APPENDIX. SERIES RESISTANCE THAT FORBIDS SUSTAINED LATCH-UP

A latched path between the supply rail and ground of a CMOS circuit needs a least voltage V_H and a least current I_H. A resistance R in series with the supply lowers the rail voltage in proportion to the current. If the rail voltage at the current I_H lies below V_H, the path cannot stay latched. This appendix derives the condition on R, shows when it is also necessary, bounds the time for which a bypass capacitor can prolong the latched state, and carries the condition over to parameters with tolerances.

1. Premises and conventions

The voltage V is measured from the internal supply rail to ground, across the terminals of the latched path. The current I is positive when it flows through the path from rail to ground. The branch V_L(I) and its end point (V_H, I_H) refer to these terminals, so any resistance inside the path is already contained in its characteristic.

(P1) The latched branch is a continuous, piecewise differentiable curve V = V_L(I), defined for I ≥ I_H, with I_H > 0 and V_L(I_H) = V_H > 0.

(P2) The slope of the branch is nonnegative: dV_L/dI ≥ 0 wherever the derivative exists.

(P3) The point (V_H, I_H) is the lowest sustaining point. The path is called latched while its voltage and current lie on the branch of P1; no latched state persists at a current below I_H.

(P4) The rail is fed by an ideal source of constant voltage V_DD > 0 through a constant resistance R ≥ 0. After the triggering disturbance has ended, no other source delivers current to the rail. A bypass capacitor is admitted in Section 5.

(P5) The other circuits on the rail draw a total current I_0 ≥ 0, which also flows through R.

Sustained latch-up means a steady state, constant in time, in which the path is latched.

2. The lowest point of the branch

Let I ≥ I_H. By P1 and P2, the change of voltage along the branch is the integral of a nonnegative slope:

V_L(I) − V_H = ∫ from I_H to I of (dV_L/dI′) dI′ ≥ 0.

Every latched state therefore satisfies two inequalities together:

I ≥ I_H and V ≥ V_H.   (1)

The nonnegative slope supplies the second inequality. It ensures that no part of the branch at higher current dips below V_H.

3. The sufficient condition

In a steady state the current through R is I + I_0. Kirchhoff's voltage law gives

V = V_DD − R(I + I_0).   (2)

Suppose that the path is latched in this steady state. Since R ≥ 0, I_0 ≥ 0 and I ≥ I_H, equation (2) yields

V ≤ V_DD − R I ≤ V_DD − R I_H.

By (1), V is at least V_H. Both statements can hold together only if

V_H + R I_H ≤ V_DD.   (3)

This is a necessary condition for sustained latch-up. Its negation forbids sustained latch-up:

V_H + R I_H > V_DD.   (4)

Because I_H > 0, division by I_H keeps the direction of the inequality, and (4) becomes

R > R_c, with R_c = (V_DD − V_H)/I_H.   (5)

Two cases follow.

(a) If V_DD < V_H, then R_c < 0. Every R ≥ 0 satisfies (5), including R = 0, so no resistor is needed.

(b) If V_DD ≥ V_H, then R_c ≥ 0, and a resistance larger than R_c forbids sustained latch-up. At V_DD = V_H any positive resistance suffices.

The current I_0 does not appear in (5), because dropping it from (2) can only raise the estimate of V. The same argument covers several latchable paths on one rail. Let path k have the lowest sustaining point (V_Hk, I_Hk). Seen from path k, the currents of all the other paths, latched or not, belong to I_0. If R exceeds (V_DD − V_Hk)/I_Hk for every k, no path can remain latched, alone or together with others.

4. When the condition is also necessary

To see whether a smaller resistance could do, set I_0 = 0 and let R > 0. A steady latched state is then a zero, at I ≥ I_H, of the function

g(I) = V_L(I) + R I − V_DD.   (6)

Assume that (3) holds. At the lower end of the branch,

g(I_H) = V_H + R I_H − V_DD ≤ 0.

Now take the current I = V_DD/R. It lies on the branch, because (3) and V_H > 0 give V_DD > R I_H. There,

g(V_DD/R) = V_L(V_DD/R) ≥ V_H > 0.

Since g is continuous, the intermediate value theorem gives a zero between these two currents. Since V_L does not decrease and R I increases strictly, g increases strictly, and the zero is unique. For I_0 = 0 and R > 0, a steady latched state thus exists if and only if R ≤ R_c. At R = R_c the zero is the end point I = I_H itself, which is why (5) must be a strict inequality if all steady latched points are to be excluded.

A straight branch shows how the latched state disappears. Let

V_L(I) = V_H + r(I − I_H), with r ≥ 0.   (7)

Setting g(I) = 0 and collecting the terms in I − I_H gives

(R + r)(I − I_H) = V_DD − V_H − R I_H,

and, with V_DD − V_H = R_c I_H,

I = I_H + I_H (R_c − R)/(R + r).   (8)

As R rises to R_c, the current falls to I_H whatever the value of r. For R > R_c, equation (8) gives I < I_H, which is not a point of the branch. The slope r sets the current of an existing latched state, but not the resistance at which that state vanishes.

The state found for R < R_c can persist against small disturbances. Let r > 0, let a capacitance C lie from rail to ground, and let the path follow (7) during the disturbance. The current balance of the rail is

C dV/dt = (V_DD − V)/R − I_H − (V − V_H)/r.

A small deviation δV from the steady voltage then obeys

dδV/dt = −(1/C)(1/R + 1/r) δV.   (9)

The coefficient of δV is negative, so the deviation decays. For R < R_c the steady current exceeds I_H, so a sufficiently small deviation also stays on the branch.

5. How long a bypass capacitor can prolong the latched state

With a capacitance C > 0 from rail to ground, the stored charge can feed the path for a time even when (5) holds. Let R > R_c, R > 0 and V_DD ≥ V_H. The current balance of the rail is

C dV/dt = (V_DD − V)/R − I − I_0.   (10)

While the path is latched, I ≥ I_H. Together with I_0 ≥ 0 this gives

dV/dt ≤ −(V − V_∞)/(RC), with V_∞ = V_DD − R I_H.   (11)

Condition (4) states that V_∞ < V_H. Multiplying (11) by exp(t/RC) and moving all terms to the left gives

d/dt [(V − V_∞) exp(t/RC)] ≤ 0.

The bracket does not increase. If the latched interval begins at t = 0 with rail voltage V_0, then

V(t) ≤ V_∞ + (V_0 − V_∞) exp(−t/RC).   (12)

By (1), the path can be latched at time t only if V(t) ≥ V_H. The right side of (12) falls towards V_∞, which lies below V_H, so it passes V_H after a finite time. For V_0 ≤ V_DD, the longest time allowed by (12) follows from V_0 = V_DD. The two differences needed are

V_DD − V_∞ = R I_H,
V_H − V_∞ = R I_H − (V_DD − V_H) = I_H (R − R_c).

Their ratio gives the bound on the length of an uninterrupted latched interval:

t_max = RC ln[R/(R − R_c)].   (13)

The bound grows without limit as R approaches a positive R_c from above. A resistance barely above the threshold forbids a permanent latched state, but the bound then permits a long transient one.

To find how the bound depends on R when R_c > 0, write x = R/R_c > 1. Then t_max = R_c C y(x), with y(x) = x ln[x/(x − 1)]. Its derivative is

dy/dx = ln[1 + 1/(x − 1)] − 1/(x − 1) < 0,   (14)

because ln(1 + u) < u for u > 0. The bound therefore decreases as R increases. As x → ∞, y → 1 and

t_max → R_c C = C(V_DD − V_H)/I_H.   (15)

This is the time in which the constant current I_H, without any supply through R, discharges the capacitor from V_DD to V_H. At fixed R and C, equation (13) also shows that t_max increases with R_c.

6. Tolerances and the normal supply drop

Let V_DD be at most V_max, V_H at least V_min and I_H at least I_min, with V_max > V_min and I_min > 0. For every permitted combination,

(V_DD − V_H)/I_H ≤ (V_max − V_min)/I_H ≤ (V_max − V_min)/I_min.

The first step enlarges the numerator. The second reduces the denominator under a positive numerator. Hence one resistance covers the whole range:

R > R_w, with R_w = (V_max − V_min)/I_min.   (16)

If the resistor has nominal value R_n and relative tolerance ±δ, with 0 ≤ δ < 1, its lowest value is R_n(1 − δ), and this value must exceed R_w.

In normal operation the same resistor carries the operating current I_op > 0 and lowers the rail by R I_op. If a drop of at most d is allowed, the highest resistor value must satisfy R_n(1 + δ)I_op ≤ d. The two demands give the design window

R_w/(1 − δ) < R_n ≤ d/[(1 + δ)I_op].   (17)

The window is nonempty if and only if

I_op < d(1 − δ)/[(1 + δ)R_w].   (18)

A rail whose operating current violates (18) cannot meet both demands with one series resistor.

7. Numerical illustration: a 3.3 V input-output ring

The ring has V_DD = 3.3 V, V_H = 1.5 V and I_H = 80 mA. Since V_DD > V_H, case (b) of Section 3 applies. Equation (5) gives

R_c = (3.3 V − 1.5 V)/(80 mA) = 22.5 Ω.

For the tolerances, the model ring has an assumed supply excess of up to 10 %, an assumed reduction of V_H by up to 10 % and an assumed reduction of I_H by up to 20 %. Then V_max = 3.63 V, V_min = 1.35 V and I_min = 64 mA, and (16) gives R_w = 35.6 Ω.

Let the resistor tolerance be an assumed ±5 %, the operating current an assumed 5 mA and the allowed drop an assumed 0.3 V. The window (17) becomes

37.5 Ω < R_n ≤ 57.1 Ω.

An assumed nominal value R_n = 47 Ω lies inside it. Its lowest value, 44.6 Ω, exceeds R_w, so sustained latch-up is forbidden over the whole assumed range. At its highest value the normal drop is 0.247 V, within the allowance.

The straight branch (7), with an assumed slope r = 5 Ω and the nominal ring data, shows the contrast. With an assumed smaller resistor of 10 Ω, equation (8) gives a latched state at I = 147 mA and V = 1.83 V. With R = 47 Ω the same equation gives 42.3 mA. This is below I_H = 80 mA, so the load line does not meet the latched branch.

R is varied in the figure, which shows the current I from equation (8) for the slopes r = 0, 5 and 20 Ω, with V_DD = 3.3 V, V_H = 1.5 V and I_H = 80 mA held fixed. The three curves differ in the current of the latched state, but all of them reach I_H at the same resistance R_c = 22.5 Ω. To the right of R_c they continue below I_H, where equation (8) no longer describes a latched state.

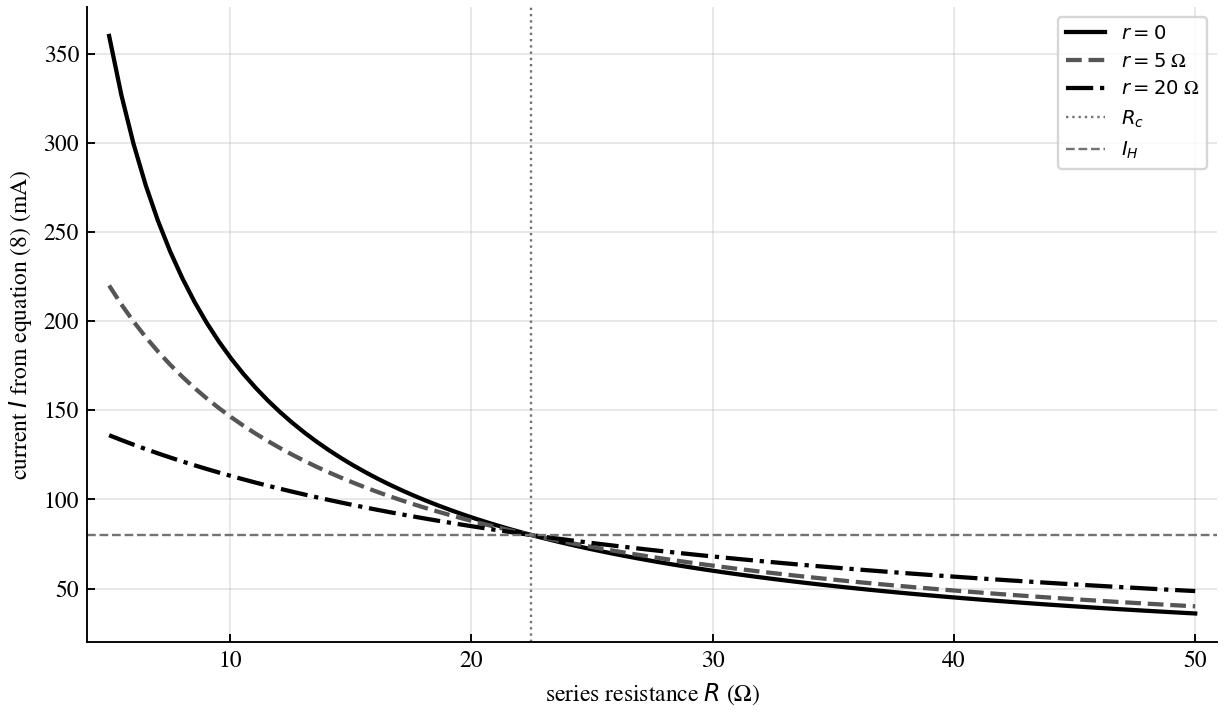

Finally, let the bypass capacitance be an assumed 100 nF. By (14) and the growth of t_max with R_c, the largest bound belongs to the lowest resistor value and to R_c = R_w. Equation (13) then gives

t_max = 7.14 µs.

For this model ring, a latched interval that begins with the rail at or below V_DD ends within that time, and the 47 Ω resistor leaves no steady latched state to which the ring could settle.